# Choosing the drive for a one-sweep drift check

**Claim:** if an impedance sweep fits a passive relaxation model to within the noise, the film was linear and stationary during that sweep.

The test case is a simulated 10 nm ferroelectric hafnia capacitor, fitted with non-negative relaxation weights. The defect $D$ is the relative loss beyond what the frequency slope of the capacitance requires. Rayleigh hysteresis adds loss without dispersion, so $D>0$. A capacitance that falls during an upward sweep imitates dispersion without loss, so $D<0$. Follow the heavy purple curve in panel (b) to its minimum, then find the same drive in panel (a).

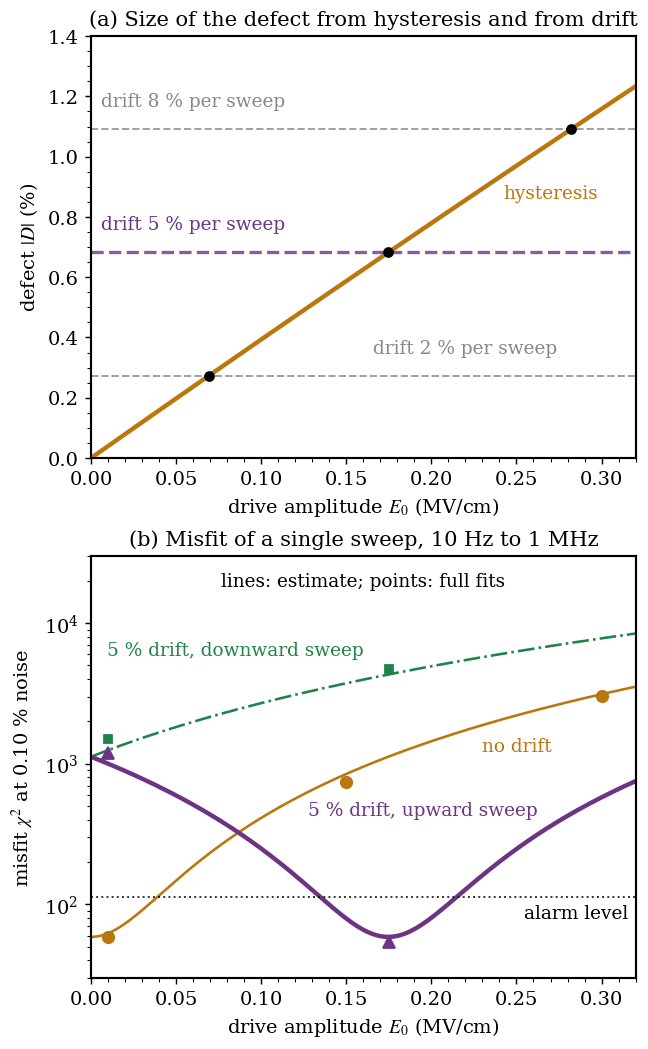

At that minimum the film is both hysteretic and drifting, yet the fit passes. Panel (a) shows why: the orange line meets the 5 % drift line there, and two defects of equal size and opposite sign cancel. The green square above the minimum is the same film at the same drive, swept downward. Its misfit is about 40 times the alarm level.

The claim therefore fails over a window of drives, whose width can be read from the thin orange curve in (b). Without drift, hysteresis raises the alarm only above about 0.04 MV/cm, where panel (a) gives $|D|\approx0.15\,\%$. Any net defect smaller than this passes. Since the hysteresis line is nearly straight, each drift has a blind window of about ±0.04 MV/cm around its black dot.

**Setting for the drift check.** Suppose one upward sweep must flag any capacitance loss from 2 to 8 %. The lowest dot sets the limit: subtract 0.04 MV/cm from its position, and about 0.03 MV/cm remains. Choose a drive well below that; 0.01 MV/cm leaves a margin. Hysteresis alone is also silent there, so of these two causes an alarm points to drift.

**Setting for working drive.** No single upward sweep is safe across this range of drifts, because the blind window moves with the drift. Sweep in both directions. For falling capacitance the downward sweep adds the two defects; for rising capacitance the roles swap.

**Transfer to another film.** The dots assume a rate-independent Rayleigh coefficient of 3.0 cm/MV, a round choice. Doubling it would roughly halve the drive limit. Noise matters more. At 0.20 % instead of 0.10 %, the smallest detectable defect doubles to about 0.3 %, which lies above the 2 % drift line in (a). Lowering the drive can't recover that drift; the noise has to come down first.